# Void-growth life under bipolar pulses with partial healing

## Result

A metal line has blocking ends A and B. In each period the current density is $j_+$ for a fraction $r$ of the time and $j_-$, in the opposite direction, for the rest. Both are magnitudes. A void grows at the rate $bj$ when atoms leave it and shrinks at the rate $\gamma bj$ when atoms return. Define

$$s_A=r j_+-\gamma(1-r)j_-,\qquad s_B=(1-r)j_--\gamma r j_+ .$$

For a short period, the line fails at

$$t_{\text{fail}}=\frac{L_c}{b\,\max(s_A,s_B)} .$$

A bracket $s_A\le 0$ stops net growth at end A. It does not protect the line, because end B has its own bracket. For $\gamma<1$ at least one bracket is positive.

## Conventions and premises

1. **Forward phase.** Electrons flow from A to B. The forward phase comes first in each period $\tau$ and lasts $r\tau$, with $0<r<1$. The reverse phase lasts $(1-r)\tau$.
2. **Driving force.** The net electromigration force on an atom points along the electron flow and has magnitude $F=Z e\rho j$. Here $Z>0$ is the magnitude of the effective charge number, $e$ the elementary charge and $\rho$ the resistivity.
3. **Transport.** Atoms drift and diffuse independently with an effective diffusivity $D$. They respond to $F$ as to a mechanical force of equal size. Temperature $T$, and hence $D$ and $\rho$, are the same in both phases.
4. **Geometry.** Each void spans the cross-section and has length $L$. No atoms pass the line ends. A conducting liner carries the current past the void.
5. **No back stress.** Stress gradients are omitted, and the atomic density next to the void is uniform.
6. **Healing.** Of the atoms driven towards a void, a fraction $\gamma$ refills it, with $0\le\gamma\le1$. The others settle elsewhere in the line and have no further effect on either void.
7. **Start and failure.** Both voids start at $L=0$. $L$ is a continuous length, and fluctuations are omitted. The line fails when either void first reaches $L_c$.

## Step 1: drift velocity

Let $x$ run along the force and let $c$ be the density of independent atoms. Their flux is

$$J=-D\frac{\partial c}{\partial x}+MFc ,$$

with mobility $M$. To find $M$, apply a constant mechanical force. In equilibrium $J=0$, and Boltzmann's law gives $c\propto e^{Fx/kT}$. Therefore

$$0=-D\frac{F}{kT}c+MFc\quad\Rightarrow\quad M=\frac{D}{kT}.$$

By premise 3 the same mobility applies to the electromigration force. At uniform density the diffusion term vanishes, so the drift velocity is

$$v=\frac{D}{kT}Ze\rho j=bj,\qquad b=\frac{DZe\rho}{kT}.$$

The coefficient $b$ has the unit m³/(A s), so $bj$ is a velocity.

## Step 2: from drift to void length

Let $n$ be the atomic density and $S$ the cross-section. In the forward phase, $nSv\,dt$ atoms leave the edge of void A during $dt$. The blocked end supplies none. Lengthening the void by $dL$ removes $nS\,dL$ atoms from the edge. Equating the two numbers gives

$$\frac{dL_A}{dt}=bj_+ \qquad\text{(forward)}.$$

In the reverse phase the drift is towards A, and a fraction $\gamma$ of the arriving atoms refills the void:

$$\frac{dL_A}{dt}=-\gamma bj_-\quad\text{(reverse, }L_A>0).$$

A closed void stays at $L_A=0$ until the next forward phase.

## Step 3: one period at end A

The forward gain and the available reverse loss are

$$a=br j_+\tau,\qquad h=\gamma b(1-r)j_-\tau .$$

If $a>h$, the void remains open at the end of the period. Its net gain is

$$a-h=b\tau\left[r j_+-\gamma(1-r)j_-\right]=b\tau s_A .$$

The next period starts from this length and adds the same amount. After $N$ full periods,

$$L_A(N\tau)=N\tau\,b s_A .$$

The mean growth rate is therefore $bs_A$, and the corresponding life is

$$t_A=\frac{L_c}{bs_A},\qquad s_A>0 .$$

## Step 4: error made by averaging

The void first reaches $L_c$ during a forward phase, possibly before the mean growth line does. Compare $L_A(t)$ with $bs_At$.

In a forward phase the difference rises at the rate

$$bj_+-bs_A=b(1-r)(j_++\gamma j_-).$$

In a reverse phase it falls at the rate

$$\gamma bj_-+bs_A=br(j_++\gamma j_-).$$

The difference starts each period at zero. It peaks after the time $r\tau$ and returns to zero after the time $\tau$. Its peak is

$$\delta_A=b\tau r(1-r)(j_++\gamma j_-).$$

Hence $bs_At\le L_A(t)\le bs_At+\delta_A$. At the true first passage $t_A^*$, continuity gives $L_A=L_c$. Inserting this in both inequalities yields

$$t_A-\Delta_A\le t_A^*\le t_A,\qquad \Delta_A=\frac{\delta_A}{bs_A}=\tau\,\frac{r(1-r)(j_++\gamma j_-)}{s_A}.$$

At fixed $s_A>0$, the correction tends to zero with $\tau$. The averaged life is thus the short-period limit of the first-passage time.

## Step 5: zero or negative bracket

If $s_A\le0$, then $a\le h$. A void that starts the period closed grows to $a$ and closes again no later than the end of the reverse phase. Every period repeats this motion.

There is no net growth. End A never fails if the single-pulse peak also stays below the limit:

$$br j_+\tau<L_c .$$

For fixed current densities, a sufficiently short period satisfies this condition.

## Step 6: the other end

At end B the phases exchange roles. Reverse current removes atoms, and forward current returns them. Exchanging $rj_+$ with $(1-r)j_-$ gives

$$s_B=(1-r)j_--\gamma r j_+,\qquad t_B=\frac{L_c}{bs_B}\quad(s_B>0).$$

Void B is closed during the first forward phase, so its growth begins at $t=r\tau$. Step 4, applied from that moment, gives

$$t_B+r\tau-\Delta_B\le t_B^*\le t_B+r\tau,\qquad \Delta_B=\tau\,\frac{r(1-r)(j_-+\gamma j_+)}{s_B}.$$

In the limit $\tau\to0$ both the delay and $\Delta_B$ vanish. The earlier failure belongs to the larger bracket, which proves the stated life.

Adding the brackets gives

$$s_A+s_B=(1-\gamma)\left[r j_++(1-r)j_-\right].$$

For $\gamma<1$ and nonzero current the sum is positive, so at least one end grows. For $\gamma=1$ the brackets are opposite numbers. Both are then non-positive exactly when $rj_+=(1-r)j_-$. Within the model, unlimited life in the short-period limit needs complete healing and balanced charge together.

## Step 7: balance and asymmetry

Write $q_+=rj_+$ and $q_-=(1-r)j_-$. These are the charges per area moved in the two phases, divided by $\tau$. Define

$$Q=\frac{q_++q_-}{2},\qquad \varepsilon=\frac{q_+-q_-}{q_++q_-}.$$

Then $q_\pm=Q(1\pm\varepsilon)$. Substitution in the brackets gives

$$s_A=Q\left[(1-\gamma)+(1+\gamma)\varepsilon\right],$$

$$s_B=Q\left[(1-\gamma)-(1+\gamma)\varepsilon\right].$$

The larger one contains $+|\varepsilon|$, whatever the sign of $\varepsilon$. Therefore

$$t_{\text{fail}}=\frac{L_c}{bQ\left[(1-\gamma)+(1+\gamma)|\varepsilon|\right]} .$$

The first term in the bracket is the damage left by incomplete healing. The second is the damage from net charge transport. Three consequences follow.

- **Balanced net, $\varepsilon=0$.** Both ends grow equally, and $t_{\text{fail}}=L_c/[bQ(1-\gamma)]$. This is finite for $\gamma<1$.
- **One growing end.** The weaker bracket is zero or negative when $|\varepsilon|\ge(1-\gamma)/(1+\gamma)$.
- **Permitted asymmetry.** A required life $t_0$ is met when
$$|\varepsilon|\le\frac{1}{1+\gamma}\left[\frac{L_c}{bQt_0}-(1-\gamma)\right].$$
If the right side is negative, even a balanced net misses the requirement at this $Q$.

## Step 8: edge pulses of a clock

A clock edge delivers a current pulse within its half-period. Let $j(t)\ge0$ be the magnitude in the forward phase, and define $j_+$ as its mean over that phase. Since growth is linear in $j$,

$$\int_0^{r\tau}b\,j(t)\,dt=br\tau j_+ .$$

The reverse phase is treated in the same way. At an end with a positive bracket, the lengths at all phase boundaries equal those for rectangular pulses. Length is monotonic within each phase, so the first passage falls in the same growth phase. Replacing the pulses by their means shifts it by no more than the duration of that phase.

## Numerical illustration: a nearly symmetric clock net

Take one segment of a model metal clock mesh. The two edges may use different branches of the mesh, so the segment can carry net charge. The current densities below are phase means. The parameters marked "assumed" define the model, and the resulting lives belong to that model.

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 378 K | given |
| Period $\tau$ | 1 ns | given |
| Forward duty $r$ | 0.5 | given |
| Forward density $j_+$ | 1.05 × 10⁶ A/cm² | given |
| Reverse density $j_-$ | 1.00 × 10⁶ A/cm² | given |
| Critical void length $L_c$ | 100 nm | assumed |
| Effective diffusivity $D$ | 10⁻¹⁸ m²/s | assumed |
| Effective charge magnitude $Z$ | 1 | assumed |
| Resistivity $\rho$ | 3 × 10⁻⁸ Ω m | assumed |
| Healing efficiency $\gamma$ | 0.9 | assumed |

**Growth coefficient.** Step 1 gives $b=$ 9.21 × 10⁻²⁵ m³/(A s).

**Brackets.** End A has $s_A=$ 75000 A/cm², and end B has $s_B=$ 27500 A/cm². Both are positive, so both voids grow.

**Lives.** With one year taken as 3.15576 × 10⁷ s,

- end A: $t_A=$ 4.59 years;
- end B: $t_B=$ 12.5 years.

**Averaging error.** The true first passage at A precedes $t_A$ by at most $\Delta_A=$ 6.50 ns. The difference $t_B-t_A$ exceeds $\Delta_B=$ 17.7 ns, so A fails first. The life of the segment is 4.59 years.

**Effect of the imbalance.** The asymmetry is $\varepsilon=$ 0.0244. It lies below the value 0.0526 at which growth at B would stop. At the same $Q$ but with $\varepsilon=0$, the life would be 6.71 years, which is 1.46 times the life of the unequal net.

The life $t_{\text{fail}}$ in the short-period limit is plotted against $|\varepsilon|$ for three healing efficiencies, with $Q$ fixed at 5.125 × 10⁵ A/cm² and $T$, $L_c$, $D$, $Z$ and $\rho$ as in the table. Each curve is highest at balance and falls as the asymmetry grows. Better healing lengthens the life most near balance, and the curves draw together at larger $|\varepsilon|$.

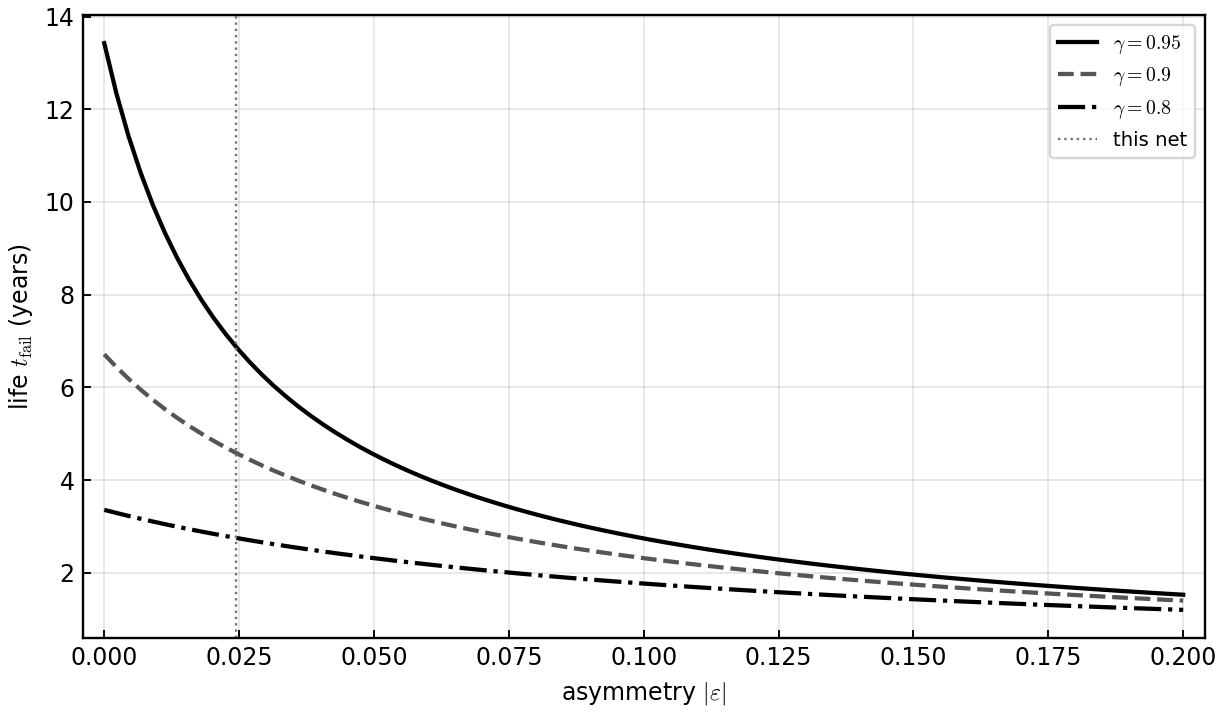

**Effect of healing.** A steady forward current at $j_+$ would give $L_c/(bj_+)=$ 0.328 years. The bipolar drive lengthens this by the factor $j_+/s_A=$ 14.